# Cubic threshold error of the Y-function

**Statement.** An n-channel transistor in its linear regime carries the drain current

$$I=\frac{\beta V_D V}{1+\theta_1V+\theta_2V^2},\qquad V=V_G-V_T-\tfrac12V_D .$$

Here $V_G$ and $V_D$ are the gate and drain voltages against the source terminal, $V_T$ is the threshold voltage and $V$ is the overdrive. The transconductance is $g_m=\partial I/\partial V_G$ at fixed $V_D$, and $Y=I/\sqrt{g_m}$. The tangent to $Y(V_G)$ at overdrive $V$ meets the axis $Y=0$ at a gate voltage $V_X$, and $V_X-\tfrac12V_D$ is read as the threshold. This reading exceeds $V_T$ by

$$\boxed{\;\delta=\theta_2V^3\;}$$

for every $\theta_1\ge0$.

**Premises.** $\beta$, $V_D$ and $V$ are positive, and $\theta_2\ge0$ is the coefficient that represents surface-roughness scattering. The parameters $\beta$, $V_T$, $\theta_1$ and $\theta_2$ do not depend on $V_G$. The tangent is taken where $\theta_2V^2<1$.

## Comment 1: how the series resistance enters $\theta_1$

Let the channel itself obey

$$I=\frac{\beta V_iV_{D,i}}{1+\theta_0V_i+\theta_2V_i^2},\qquad V_i=V_{G,i}-V_T-\tfrac12V_{D,i},$$

where the index $i$ marks voltages at the ends of the channel and $\theta_0\ge0$ is the linear scattering coefficient. Constant resistances $R_S$ and $R_D$ lie in series with source and drain, $R=R_S+R_D$, and no gate current flows. Then

$$V_{G,i}=V_G-R_SI,\qquad V_{D,i}=V_D-RI .$$

Insertion into the internal overdrive gives

$$V_i=V_G-R_SI-V_T-\tfrac12V_D+\tfrac12(R_S+R_D)I=V-\tfrac12(R_S-R_D)I .$$

For equal resistances, $R_S=R_D$, the current drops out and $V_i=V$. This equality is a further premise from here on. The channel equation becomes

$$I\,(1+\theta_0V+\theta_2V^2)=\beta V\,(V_D-RI).$$

Moving the term with $RI$ to the left and solving for $I$ gives the stated law with

$$\theta_1=\theta_0+\beta R .$$

The resistance may be large: no expansion in $\beta RV$ was made.

## Comment 2: where the square root is real

Write $D=1+\theta_1V+\theta_2V^2$, which is positive under the premises. Since $\partial V/\partial V_G=1$ at fixed $V_D$, the quotient rule gives

$$g_m=\beta V_D\,\frac{D-V(\theta_1+2\theta_2V)}{D^2}=\beta V_D\,\frac{1-\theta_2V^2}{D^2}.$$

The two terms $\theta_1V$ in the numerator cancel. Hence $g_m>0$ holds precisely when $\theta_2V^2<1$. For $\theta_2>0$ the current has its maximum at $V=1/\sqrt{\theta_2}$, a position that does not depend on $\theta_1$. The tangent is therefore taken on the rising part of the current curve.

With positive roots,

$$Y=\frac{\beta V_DV}{D}\cdot\frac{D}{\sqrt{\beta V_D}\,\sqrt{1-\theta_2V^2}}=\sqrt{\beta V_D}\;\frac{V}{\sqrt{1-\theta_2V^2}} .$$

The factor $D$, which held the remaining $\theta_1$, has cancelled as well.

## Comment 3: why $\theta_1$ had to cancel

The derivative of the reciprocal current is $\partial(1/I)/\partial V=-g_m/I^2$, so that

$$\frac1{Y^2}=-\frac{\partial}{\partial V}\,\frac1I .$$

The current law reads, in reciprocal form,

$$\frac{V_D}{I}=\frac1\beta\left(\frac1V+\theta_1+\theta_2V\right).$$

In this total resistance $\theta_1$ is an additive constant, and differentiation removes it. The contribution of $R$ to the right side is $\beta R/\beta=R$, the series resistance itself. The term $\theta_2V$ is not constant. It survives as

$$\frac1{Y^2}=\frac1{\beta V_D}\left(\frac1{V^2}-\theta_2\right),$$

which is the result of Comment 2 again.

## Comment 4: the tangent, without expansion

Let a prime denote $\partial/\partial V$. The product rule gives

$$\frac{Y'}{\sqrt{\beta V_D}}=\frac1{(1-\theta_2V^2)^{1/2}}+\frac{\theta_2V^2}{(1-\theta_2V^2)^{3/2}}=\frac{1}{(1-\theta_2V^2)^{3/2}} .$$

This slope is positive, so the tangent does cross the axis. On the overdrive scale the crossing lies at

$$\delta=V-\frac{Y}{Y'}=V-V(1-\theta_2V^2)=\theta_2V^3 .$$

On the gate-voltage scale it lies at $V_X=V_T+\tfrac12V_D+\delta$. Subtracting $\tfrac12V_D$ leaves $V_T+\theta_2V^3$, which proves the statement. For $\theta_2>0$ the reading is too high; for $\theta_2=0$ it is correct.

The slope carries an error of its own. If $Y'^2/V_D$ is read as the gain factor, the reading is

$$\beta_{\rm app}=\frac{\beta}{(1-\theta_2V^2)^3}.$$

## Comment 5: why the coefficient is 1 and not 1/2

The expansion of $Y$ to first order in $\theta_2$ is

$$\frac{Y}{\sqrt{\beta V_D}}=V+\tfrac12\theta_2V^3+\dots$$

The term $\tfrac12\theta_2V^3$ is the vertical excess of the curve over the straight line $V$. The intercept also feels the excess slope, $\tfrac32\theta_2V^2$. To the same order,

$$\delta=V-\left(V+\tfrac12\theta_2V^3\right)\left(1-\tfrac32\theta_2V^2\right)=\left(\tfrac32-\tfrac12\right)\theta_2V^3+\dots$$

The slope moves the crossing up by three halves of $\theta_2V^3$, and the height moves it down by one half. Comment 4 shows that all higher orders cancel.

## Comment 6: a line through two points is not a tangent

Let a straight line pass through the points of the curve at overdrives $a<b$, both within the stated range. Its zero lies at

$$\delta_{ab}=\frac{aY_b-bY_a}{Y_b-Y_a}.$$

With $s_a=\sqrt{1-\theta_2a^2}$ and $s_b=\sqrt{1-\theta_2b^2}$, inserting $Y$ and multiplying above and below by $s_as_b$ gives

$$\delta_{ab}=\frac{ab\,(s_a-s_b)}{bs_a-as_b}.$$

Now multiply above and below by $(s_a+s_b)(bs_a+as_b)$ and use

$$s_a^2-s_b^2=\theta_2(b^2-a^2),\qquad b^2s_a^2-a^2s_b^2=b^2-a^2 .$$

The factor $b^2-a^2$ cancels, and

$$\delta_{ab}=\theta_2\,ab\;\frac{bs_a+as_b}{s_a+s_b}.$$

The fraction is a weighted mean of $a$ and $b$ with positive weights. For $\theta_2>0$ the error therefore lies between $\theta_2a^2b$ and $\theta_2ab^2$. As $b\to a$ it tends to $\theta_2a^3$, the tangent result.

## Comment 7: a combination that removes the error

Both $Y$ and the cube root of $Y'$ contain the factor $(1-\theta_2V^2)^{-1/2}$. Their quotient is

$$\frac{Y}{(Y')^{1/3}}=(\beta V_D)^{1/3}\,V .$$

This function of $V_G$ is a straight line, and its zero lies at $V_G=V_T+\tfrac12V_D$. Under the same premises it gives the threshold without knowledge of $\theta_1$ or $\theta_2$.

## Comment 8: what remains in a threshold shift

Stress raises the threshold by $\Delta$, with $0<\Delta<V$. It may also change $\beta$, $\theta_0$ and $R$, while $\theta_2$ and $V_D$ stay fixed. Tangents before and after stress are taken at the same gate voltage, hence at overdrives $V$ and $V-\Delta$. The difference of the two readings is

$$\Delta_{\rm app}=\Delta+\theta_2(V-\Delta)^3-\theta_2V^3
=\Delta\left[1-\theta_2\left(V^2+V(V-\Delta)+(V-\Delta)^2\right)\right].$$

Since $(V-\Delta)^3<V^3$, the apparent shift is smaller than the true one for $\theta_2>0$. A change of series resistance leaves $\Delta_{\rm app}$ untouched, because it enters through $\theta_1$ alone.

If the gate voltage of the second tangent is raised by $\Delta$, both tangents belong to the same overdrive. The two errors are then equal, and the difference of the readings is $\Delta$.

## Numerical illustration: a model silicon nanowire transistor

The device is a model with these assumed parameters:

| Quantity | Assumed value |
|---|---|
| Gain factor $\beta$ | 5 × 10⁻⁵ A/V² |
| Threshold $V_T$ | 0.4 V |
| Linear scattering coefficient $\theta_0$ | 0.2 V⁻¹ |
| Roughness coefficient $\theta_2$ | 0.15 V⁻² |
| Total series resistance $R$, in equal halves | 20000 Ω |
| Threshold shift by stress $\Delta$ | 0.05 V |
| Series resistance after stress | 30000 Ω |

The drain voltage is 0.05 V, and both tangents are taken at a gate voltage of 1.225 V. The remaining parameters are the same before and after stress.

**Fresh device.** The resistance contributes $\beta R=$ 1 V⁻¹ to $\theta_1=$ 1.20 V⁻¹, more than the scattering term $\theta_0$. The overdrive is $V=$ 0.800 V, and $\theta_2V^2=$ 0.0960 is below 1, as required. The threshold error is

$\delta=\theta_2V^3=$ 0.0768 V,

so the tangent gives a threshold of 0.477 V instead of 0.4 V. The gain factor read from the slope is too large by the factor 1.35.

**Stressed device.** The coefficient $\theta_1$ rises to 1.70 V⁻¹, which has no effect on the reading. The overdrive falls to 0.750 V, and the error falls to 0.0633 V. The apparent threshold shift is

$\Delta_{\rm app}=$ 0.0365 V,

against the true shift of 0.05 V. In this model the cubic error hides 0.0135 V of the degradation.

The two threshold readings draw closer together as the common gate voltage of the tangents rises, while both climb away from the true thresholds. The curves show $V_T+\theta_2V^3$ for the fresh device and $V_T+\Delta+\theta_2(V-\Delta)^3$ for the stressed one, with $V_T=$ 0.4 V, $\Delta=$ 0.05 V, $\theta_2=$ 0.15 V⁻² and $V_D=$ 0.05 V held fixed. The horizontal lines mark the true thresholds, whose separation stays equal to $\Delta$.

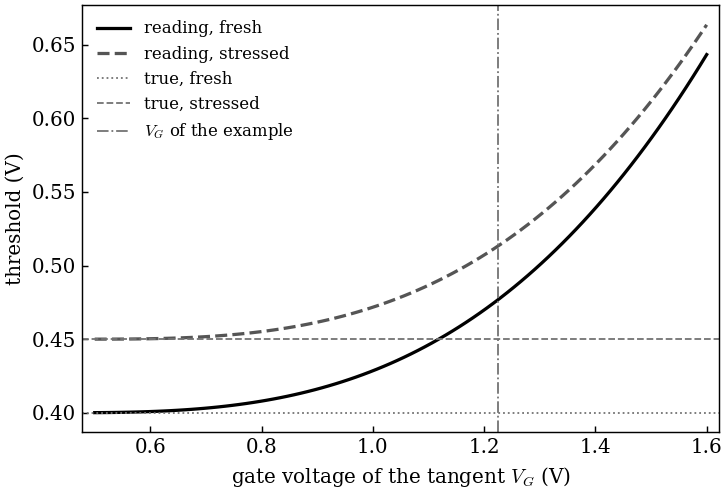

